Lecturer: Take an n-channel amorphous silicon transistor that drives a pixel. During stress its gate voltage V_G is constant, and source and drain are grounded. N is the number of band-tail electrons per unit area, and N₀ is its value at t = 0. Defect creation removes these electrons according to

dN/dt = −K t^(b−1) N^a, with K > 0, b > 0 and a > 1.

The exponent a is the order of the reaction. We want N(t), and from it the time at which the threshold shift reaches 80 percent of its saturated value.

Student: You wrote an equation for electrons, but I measure a threshold voltage. What connects them?

Lecturer: Charge balance, under three premises. Each electron that leaves the tail is held in a created defect and does not return. Tail electrons and defect electrons both sit in a sheet at the gate dielectric, whose capacitance per area is C. Free electrons are left out of the count. With q the elementary charge and V_T0 the initial threshold, the total is fixed by the gate:

q N₀ = C (V_G − V_T0).

The threshold V_T at time t is defined by the charge still in the tail:

q N = C (V_G − V_T).

Subtract the second line from the first and divide by C:

ΔV_T = V_T − V_T0 = (V_G − V_T0)(1 − N/N₀).

When N tends to zero, the shift tends to V_G − V_T0. That limit is the saturated shift, and the fraction reached is f = 1 − N/N₀.

Student: So I would have to wait forever to know what 80 percent refers to.

Lecturer: No, because the balance gives the saturated shift from V_G and V_T0, both known at the start. Let V_G − V_T0 be 10 V. Then 80 percent means a shift of 8 V.

Student: Fine. Before any general solution, show me the smallest case that has an order above one.

Lecturer: Two compartments, the tail and the defects, and one rate equation. For the order I assume a = 2, the smallest whole number above one, and for the time exponent I assume b = 0.5. Then

dN/dt = −K t^(−1/2) N².

Follow 1/N instead of N:

d(1/N)/dt = −(1/N²) dN/dt = K t^(−1/2).

The right side no longer contains N. Integrating from 0 to t gives

1/N − 1/N₀ = 2√t K,

and therefore

N/N₀ = 1/(1 + 2√t K N₀) = 1/[1 + (t/τ)^(1/2)], with τ = 1/[4(K N₀)²].

Student: Your rate coefficient is infinite at t = 0. Doesn't that empty the tail at once?

Lecturer: What empties the tail is the time integral of the coefficient. The integral of t^(−1/2) from 0 to t is 2√t, which goes to zero with t. So N starts at N₀ and is continuous there, although its slope is infinite. For general b > 0 the integral is t^b/b, and the same argument holds.

Student: Then give me numbers.

Lecturer: The model needs two more parameters. I assume a relative permittivity of 7 for the gate dielectric and a time τ of 50000 s. The dielectric is 300 nm thick. With C = ε_r ε₀/d, where d is that thickness, the balance gives

N₀ = C (V_G − V_T0)/q = 1.29 × 10¹² cm⁻².

From τ = 1/[4(K N₀)²] follows K = 1/(2√τ N₀), which is 1.73 × 10⁻¹⁵ cm² s^(−1/2). These are values of the model.

Now set N/N₀ = 1 − f and solve for the time:

(t/τ)^(1/2) = 1/(1 − f) − 1 = f/(1 − f).

At f = 4/5 the right side is 4. Squaring gives t = 16 τ, or 8.00 × 10⁵ s. Half of the saturated shift is reached at t = τ.

Student: That is one lucky choice of exponents. What happens for any a above one?

Lecturer: The same step works with another power. Follow N^(1−a):

d(N^(1−a))/dt = (1 − a) N^(−a) dN/dt = (a − 1) K t^(b−1).

Integrate from 0 to t:

N^(1−a) − N₀^(1−a) = (a − 1) K t^b/b.

Divide by N₀^(1−a), which is the same as multiplying by N₀^(a−1), and take the power −1/(a − 1):

N/N₀ = [1 + (t/τ)^b]^(−1/(a−1)),
(t/τ)^b = (a − 1) K N₀^(a−1) t^b/b.

This is the stretched hyperbola. Put a = 2 and b = 1/2. The outer exponent becomes −1, and (t/τ)^b becomes 2√t K N₀. The small model is recovered term by term.

Student: And the time to a chosen fraction?

Lecturer: Solve the law for t:

t_f = τ [(1 − f)^(−(a−1)) − 1]^(1/b).

With a = 2, b = 1/2 and f = 4/5 the bracket is 5 − 1, and its square is the factor we found.

Student: I was told that the stretched exponential comes back when a tends to 1. I tried it. I kept τ fixed, let a go to 1, and got zero for every t > 0.

Lecturer: Your limit is right for what you kept fixed. The base 1 + (t/τ)^b is above one, and the exponent −1/(a − 1) goes to minus infinity, so the result is zero. But a fixed τ forces the product K N₀^(a−1) to grow without bound, because K N₀^(a−1) = b/[(a − 1) τ^b]. Keep this product fixed instead. Define

u = K N₀^(a−1) t^b/b = (t/T)^b.

Then T is fixed, and τ = T (a − 1)^(−1/b) grows without bound as a tends to 1. The law reads

N/N₀ = [1 + (a − 1)u]^(−1/(a−1)).

Take the logarithm:

ln(N/N₀) = −ln[1 + (a − 1)u]/(a − 1).

Since ln(1 + x)/x tends to 1 as x tends to 0, the right side tends to −u. Hence

N/N₀ → exp[−(t/T)^b].

That is the stretched exponential, with T as its time constant.

Student: Can I see the approach in numbers, at the same T?

Lecturer: For a = 2 the two times coincide, so T = τ = 50000 s. Keep this T and b = 1/2, and change the order. The time to 80 percent is T u², with u = [(1 − f)^(−(a−1)) − 1]/(a − 1):

a = 2: t = 16.0 T
a = 3/2: t = 6.11 T
a = 11/10: t = 3.05 T
a → 1: t = 2.59 T

The last line uses u = ln[1/(1 − f)], which is ln 5 here. The times fall towards it as the order falls.

Student: My short runs can't tell these orders apart. Why should I believe the order matters?

Lecturer: Expand the law for small u:

N/N₀ = 1 − u + a u²/2 − …

The first-order term does not contain a. The order enters with u², so it shows when the shift is no longer small. Compare a = 2 with the exponential at equal T. At 10 percent of the saturated shift the second-order law takes 1.11 times as long. At 80 percent it takes 6.18 times as long.

Student: That comparison is unfair. You forced the same T on both. I would refit the exponential, with its own time and its own exponent.

Lecturer: Then let us do that inside the model. Treat the second-order law as the data. Your exponential is

f = 1 − exp[−(t/T′)^(b′)].

It has two free constants, so I let it pass through two points of the data, at 10 and 50 percent. From t = τ [f/(1 − f)]², these lie at

t₁ = 617 s and t₂ = 50000 s.

Write L = ln[1/(1 − f)] for the two fractions, L₁ and L₂. The exponential requires L = (t/T′)^(b′) at both points. Dividing the two conditions removes T′:

b′ = ln(L₂/L₁)/ln(t₂/t₁) = 0.429,
T′ = t₂/L₂^(1/b′) = 1.18 × 10⁵ s.

Student: So b′ is not even the 1/2 you put in.

Lecturer: Right. The refit absorbs part of the curvature into a smaller exponent. Now extrapolate to t = 8.00 × 10⁵ s, where the data stand at 80 percent. Your refitted exponential gives 89.7 percent there, a shift of 8.97 V instead of 8 V.

Student: And read the other way, as a time?

Lecturer: It reaches 80 percent at

t = T′ (ln 5)^(1/b′) = 3.57 × 10⁵ s,

which is 0.446 of the model's time. The fit agrees at its two chosen points, and the third point separates the laws.

The two curves meet at the fitted points, at 10 and 50 percent, and beyond the second one the refitted exponential rises above the second-order law and reaches 80 percent earlier. Plotted is the fraction of the saturated shift against time on a logarithmic axis, with a = 2, b = 0.5 and τ = 50000 s held fixed in the second-order law, and T′ and b′ taken from the refit.

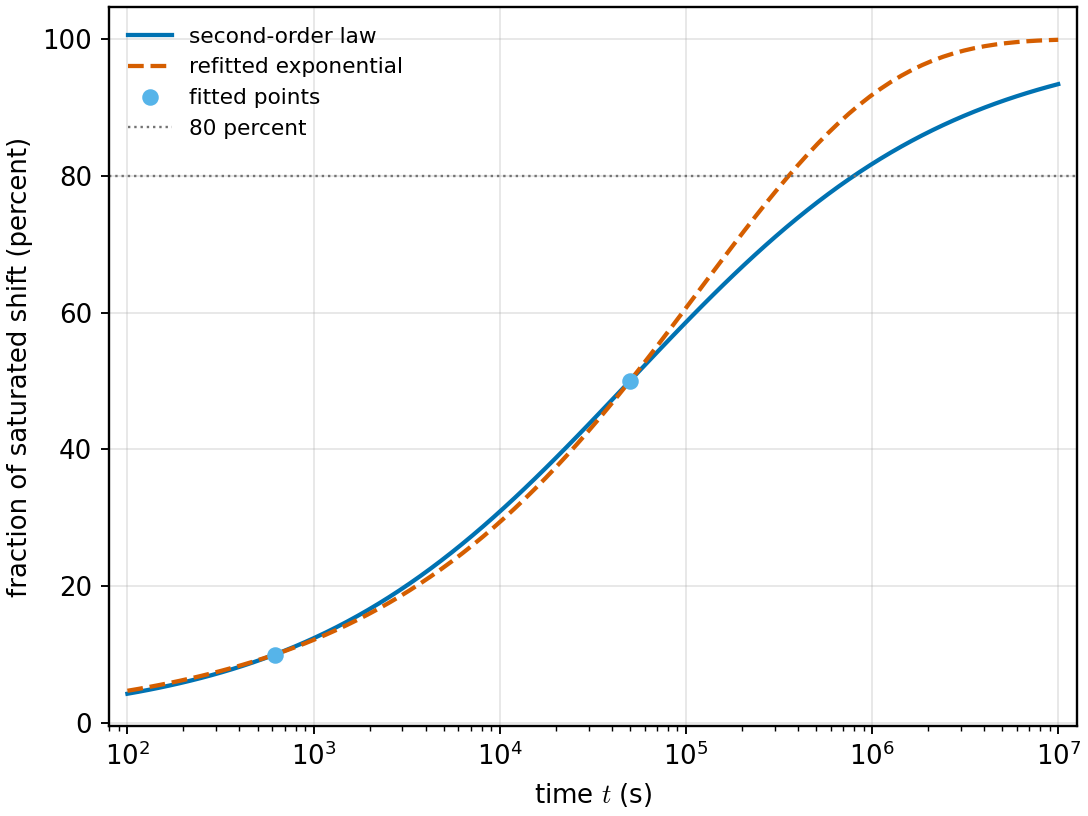

Student: Could I see the second order without fitting an exponential at all?

Lecturer: Yes. For a = 2 the law rearranges to

f/(1 − f) = (t/τ)^b.

Plot the logarithm of the left side against ln t. The model gives a straight line with slope b, and it crosses zero at t = τ. For general a, the quantity to plot is (1 − f)^(−(a−1)) − 1, again with slope b.

Student: What if I plot f/(1 − f) but the process has order one?

Lecturer: Then 1 − f = exp(−u), and f/(1 − f) = exp(u) − 1, with u = (t/T)^b. Its slope against ln t is

b u exp(u)/[exp(u) − 1].

This tends to b as u tends to 0 and grows as b u for large u. The line therefore bends upwards. At 80 percent, where u = ln 5, the slope is 2.01 times b. For a = 2 that factor is 1.

Student: Then state what I may take away, with the conditions.

Lecturer: For constant K > 0, b > 0 and a > 1, without return from the defects, the rate equation gives

N/N₀ = [1 + (t/τ)^b]^(−1/(a−1)).

With the charge balance at constant V_G, the threshold shift is

ΔV_T = (V_G − V_T0) {1 − [1 + (t/τ)^b]^(−1/(a−1))}.

The two-compartment model with a = 2 and b = 1/2 satisfies this identically and reaches 80 percent at 16 τ. The stretched exponential follows as a tends to 1 with K N₀^(a−1) held fixed.